# Spiral spin waves: the cubic terms that rotation brings in

This page derives the spin waves of a planar spiral in a rotating frame. It then follows one mistake, the loss of the cubic boson terms, to a wrong pitch angle and repairs it.

## Conventions

The Hamiltonian is

$$H=\tfrac12\sum_{i,j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j ,\qquad J(k)=\sum_r J_r\,e^{ikr},\qquad J_r=J_{-r},\quad J_{r=0}=0 .$$

The double sum counts each bond twice, and the factor 1/2 compensates. Positive $J_r$ is antiferromagnetic. Spins are dimensionless, lengths are in lattice spacings, and the temperature is zero.

The setting is a $J_1$–$J_2$ spiral chain, taken as a model for LiCu2O2. All its parameters are assumed: $J_1=$ −6 meV between nearest neighbours, $J_2=$ 5 meV between second neighbours, and spin $S=$ 0.5. The results belong to this model. For the chain

$$J(k)=2J_1\cos k+2J_2\cos 2k .$$

A classical spiral of pitch $q$ has energy $\tfrac12S^2J(q)$ per spin. For $J_1<0$ and $|J_1|<4J_2$ its minimum lies at

$$\cos Q=-\frac{J_1}{4J_2}. \qquad (1)$$

Spiral order is a premise here, and the calculation is an expansion in $1/S$ about it.

## The attempt (WRONG: its pitch is incorrect)

**Question.** What pitch does the chain have once zero-point motion is included to first order in $1/S$?

Let the spiral lie in the $xz$ plane with angles $\theta_i=Qr_i$. Local axes follow the spiral:

$$S_i^x=\tilde S_i^x\cos\theta_i+\tilde S_i^z\sin\theta_i,\quad S_i^z=-\tilde S_i^x\sin\theta_i+\tilde S_i^z\cos\theta_i,\quad S_i^y=\tilde S_i^y .$$

With $r=r_j-r_i$, the attempt writes

$$\mathbf S_i\cdot\mathbf S_j\;\to\;\cos(Qr)\,(\tilde S_i^x\tilde S_j^x+\tilde S_i^z\tilde S_j^z)+\tilde S_i^y\tilde S_j^y . \qquad (2)$$

Its argument is: "There is also a term with $\sin(Qr)$. It is odd in $r$, so the sum over $\pm r$ removes it."

The bosons enter through the Holstein–Primakoff expansion. With $u=(a+a^\dagger)/\sqrt2$ and $p=(a-a^\dagger)/(i\sqrt2)$, so that $[u_i,p_j]=i\delta_{ij}$, the leading terms are

$$\tilde S^x=\sqrt S\,u,\qquad \tilde S^y=\sqrt S\,p,\qquad \tilde S^z=S-n,\qquad n=\tfrac12(u^2+p^2-1).$$

Every term of (2) is then even in the bosons. The attempt continues: "$H$ is unchanged under $a\to-a$. Hence $\langle a\rangle=0$, each moment stays on its local axis, and zero-point motion shortens the moments without turning them. The pitch is given by (1) for every $S$."

**Wrong answer:** $Q=$ 72.5°, with no correction of order $1/S$.

## What the attempt gets right: the spectrum

The quadratic part of $H$ comes entirely from the terms kept in (2). In Fourier space it is a set of oscillators,

$$H_2=\frac S2\sum_k\left[F_{\rm in}(k)\,u_ku_{-k}+F_{\rm out}(k)\,p_kp_{-k}\right]+\frac{NS}{2}J(Q),$$

$$F_{\rm in}(k)=\tfrac12[J(k+Q)+J(k-Q)]-J(Q),\qquad F_{\rm out}(k)=J(k)-J(Q).$$

The coordinate $u$ turns a spin within the spiral plane, and $p$ tilts it out of the plane. An oscillator $\tfrac12(\alpha u^2+\beta p^2)$ has energy quantum $\sqrt{\alpha\beta}$, so

$$\hbar\omega_k=S\sqrt{[J(k)-J(Q)]\left[\tfrac12\big(J(k+Q)+J(k-Q)\big)-J(Q)\right]} . \qquad (3)$$

The second bracket vanishes at $k=0$, where all spins turn together in the plane. The first vanishes at $k=\pm Q$, where the spiral plane itself tilts. These are the Goldstone zeros.

For the chain, (1) allows both factors to be written compactly:

$$F_{\rm out}=4J_2(\cos k-\cos Q)^2,\qquad F_{\rm in}=4J_2(1-\cos k)(1-\cos k\cos2Q). \qquad (4)$$

Neither is negative, so the harmonic spiral is stable. A correct spectrum therefore gives no warning of the mistake.

## The symptom: a torque that should be zero

Take a long chain with free ends and cut it in its interior. Rotate every spin to the right of the cut by a common angle $\varphi$ about $y$. The derivative $\partial H/\partial\varphi$ at $\varphi=0$ is the torque transmitted through the cut. Up to sign it is also the rate of change of the total $S^y$ on the right, because exchange within that part conserves its total spin. In a stationary state its average must vanish.

A cut is crossed by $r$ bonds of length $r$. Differentiating the full bond energy with respect to its relative angle gives

$$\tau=\sum_{r>0}rJ_r\left[-\sin(Qr)\langle\tilde S_i^x\tilde S_j^x+\tilde S_i^z\tilde S_j^z\rangle+\cos(Qr)\langle\tilde S_i^x\tilde S_j^z-\tilde S_i^z\tilde S_j^x\rangle\right].$$

In the attempt's state the second average is odd in the bosons and vanishes. The first is

$$\langle\tilde S_i^x\tilde S_j^x+\tilde S_i^z\tilde S_j^z\rangle=S^2+S\,(X_r-2\bar n)+\dots,\qquad X_r=\langle u_iu_j\rangle,\quad \bar n=\langle n\rangle .$$

Terms that do not depend on $r$ cancel, because $J'(Q)=0$ means $\sum_{r>0}rJ_r\sin(Qr)=0$. This cancellation is made on a finite chain with the zero modes left out, before the chain is made long. It matters in one dimension, where $\bar n$ diverges logarithmically. What remains is

$$\tau=-S\sum_{r>0}rJ_r\sin(Qr)\,X_r . \qquad (5)$$

The oscillator ground state gives

$$X_r=\frac12\int_{-\pi}^{\pi}\frac{dk}{2\pi}\sqrt{\frac{F_{\rm out}}{F_{\rm in}}}\,\cos kr ,$$

where an $r$-independent part may be subtracted under the integral. The sum over $r$ needed in (5) is, by (1),

$$-2\sum_{r>0}rJ_r\sin(Qr)\cos(kr)=4J_2\sin2Q\,(1-\cos k)(1+2\cos k).$$

Together with (4) this yields

$$\tau=J_2S\sin(2Q)\,\Lambda,$$

$$\Lambda=\int_0^\pi\frac{dk}{\pi}\,|\cos k-\cos Q|\,(1+2\cos k)\sqrt{\frac{1-\cos k}{1-\cos k\cos2Q}} . \qquad (6)$$

The integrand is bounded for $0<Q<\pi/2$, so $\Lambda$ is finite. For the model $\Lambda=$ −0.560 and $\tau=$ −0.801 meV. A free-ended chain cannot sustain this torque in a stationary state, so the attempt's state is not the ground state at this order.

## The faulty line

The faulty line is (2). The rotated product reads in full

$$\mathbf S_i\cdot\mathbf S_j=\cos(Qr)(\tilde S_i^x\tilde S_j^x+\tilde S_i^z\tilde S_j^z)+\tilde S_i^y\tilde S_j^y+\sin(Qr)(\tilde S_i^x\tilde S_j^z-\tilde S_i^z\tilde S_j^x). \qquad (7)$$

The sine is odd in $r$, but its operator factor is also odd when $i$ and $j$ are exchanged. Their product is even and survives the double sum.

Inserting $\tilde S^z=S-n$ separates two pieces:

- **The piece $S(\tilde S_i^x-\tilde S_j^x)$** involves one site at a time. Its coefficient is $\sum_rJ_r\sin(Qr)=0$, so it cancels on every interior site. The attempt's parity argument is correct for this piece.
- **The piece $n_i\tilde S_j^x-\tilde S_i^xn_j$** involves two sites and does not cancel.

The second piece is the cubic Hamiltonian

$$H_3=\frac{\sqrt S}{2}\sum_{i,j}J_{ij}\sin[Q(r_j-r_i)]\,(n_iu_j-u_in_j). \qquad (8)$$

In collinear order $Q=0$ or $\pi$, every sine vanishes, and $H_3$ is absent. In the spiral it breaks the symmetry $a\to-a$ on which the wrong conclusion rested.

## The mended derivation

**Step 1: allow the pitch to change.** Let the new pitch be $Q+\delta$. In the old frame each spin is turned by $\phi_j=\delta\,r_j$, which shifts its coordinate:

$$u_j\to u_j+\sqrt S\,\phi_j .$$

Use a segment around $r=0$ in which all $|\phi_j|$ are small. A common rotation costs no energy, so the energy density depends on differences of $\phi$ and is the same in every such segment.

**Step 2: the elastic cost from $H_2$.** The shift adds

$$-\frac{S^2}{4}\sum_{i,j}J_{ij}\cos(Qr)(\phi_i-\phi_j)^2 ,$$

which is $\tfrac14S^2J''(Q)\,\delta^2$ per spin. The shift also produces terms with one factor $\delta$ and one fluctuating $u_i$. Their coefficient contains $\sum_r rJ_r\cos(Qr)$, which is zero because the summand is odd. No further contribution linear in $\delta$ arises from them.

**Step 3: the driving term from $H_3$.** Shift one coordinate in (8) and average the other two. Since $n_i$ contains $u_i^2/2$, the part linear in the shift is

$$\langle n_iu_j-u_in_j\rangle\to\sqrt S\,(\phi_i-\phi_j)(X_r-\bar n).$$

With $\phi_i-\phi_j=-\delta r$, the energy per spin changes by

$$-\frac{S\delta}{2}\sum_r rJ_r\sin(Qr)(X_r-\bar n)=\tau\,\delta .$$

The constant $\bar n$ cancels as before, and the sum over both signs of $r$ is twice the sum in (5). The cubic term thus supplies the force belonging to the torque that exposed the mistake.

**Step 4: minimise.** The energy per spin, measured from $\delta=0$, is

$$\Delta e(\delta)=\tau\delta+\tfrac14S^2J''(Q)\delta^2,\qquad J''(Q)=8J_2\sin^2Q .$$

Its minimum gives the correction to the pitch,

$$\boxed{\;\delta Q=-\frac{2\tau}{S^2J''(Q)}=-\frac{\cot Q}{2S}\,\Lambda\;} \qquad (9)$$

to first order in $1/S$, for $J_1<0$ and $|J_1|<4J_2$.

**Cross-check by energy.** The classical and zero-point energies per spin add up to

$$e(q)=\tfrac12S(S+1)J(q)+\frac12\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\hbar\omega_k(q).$$

At $q=Q$ the first term has zero slope, and the slope of the second equals $\tau$. The energy route and the torque route therefore give the same $\delta Q$.

## Size of the error in the model chain

| Quantity | Attempt without $H_3$ | With $H_3$, first order in $1/S$ |
|---|---|---|
| Pitch angle (degrees) | 72.5 | 82.6 |
| Lattice spacings per turn | 4.96 | 4.36 |

The missing correction is $\delta Q=$ 10.1°. The attempt's pitch is too small by 12.2 percent of the mended value. Zero-point motion opens the spiral, moving neighbouring spins closer to a right angle.

$J_1$ is varied in the plot, with $J_2=$ 5 meV and $S=$ 0.5 held fixed, and the pitch is shown without and with the correction (9). The mended pitch lies above the attempt's throughout the range shown, and both rise as the ferromagnetic $J_1$ weakens. The vertical line marks the model chain at $J_1=$ −6 meV.

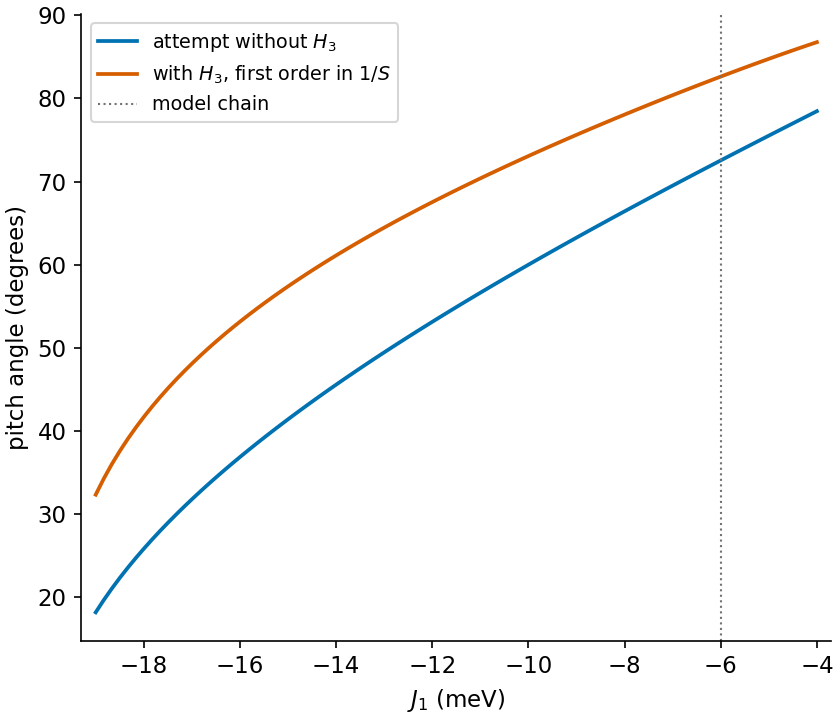

The ratio $J_1/J_2$ and the spin fix $\delta Q$; multiplying both couplings by the same positive factor leaves it unchanged. For fixed couplings, (9) falls as $1/S$:

| Spin $S$ | $\delta Q$ (degrees) |
|---|---|
| 1 | 5.0 |
| 3/2 | 3.4 |
| 5/2 | 2.0 |

## A second case: the 120-degree state

Formula (3) also holds for vectors $\mathbf k$ on a lattice with one spin per cell. Take the triangular lattice with nearest-neighbour $J>0$ and

$$\gamma=\tfrac13[\cos k_1+\cos k_2+\cos(k_1+k_2)],\qquad J(\mathbf k)=6J\gamma .$$

The minimum has neighbouring spins at 120 degrees and $J(\mathbf Q)=-3J$. Each bond has $\cos(\mathbf Q\cdot\mathbf r)=-1/2$, hence

$$F_{\rm in}=3J(1-\gamma),\qquad F_{\rm out}=3J(1+2\gamma),\qquad \hbar\omega=3JS\sqrt{(1-\gamma)(1+2\gamma)} .$$

The leading reduction of the ordered moment is $\delta S=\langle n\rangle$. Averaging over the Brillouin zone gives

$$\delta S=\frac12\left\langle\frac{1+\gamma/2}{\sqrt{(1-\gamma)(1+2\gamma)}}\right\rangle_{\rm BZ}-\frac12= 0.261 .$$

The sines in (8) are nonzero here too, so $H_3$ is present. Its driving term for the pitch nevertheless vanishes: the threefold symmetry at $\mathbf Q$ leaves no preferred direction in which $\mathbf Q$ could move.

## Rule for later calculations

Count powers of $S$ before discarding an odd term. $H_2$ scales as $S$, $H_3$ as $\sqrt S$, and the quartic part $H_4$ as $S^0$. Second-order perturbation theory in $H_3$ scales as

$$\frac{(\sqrt S)^2}{S}=S^0 ,$$

which is the order of $H_4$ taken once. A correction to the magnon energies of a spiral at order $S^0$ therefore needs both parts. Keeping $H_4$ alone would repeat the mistake made in (2).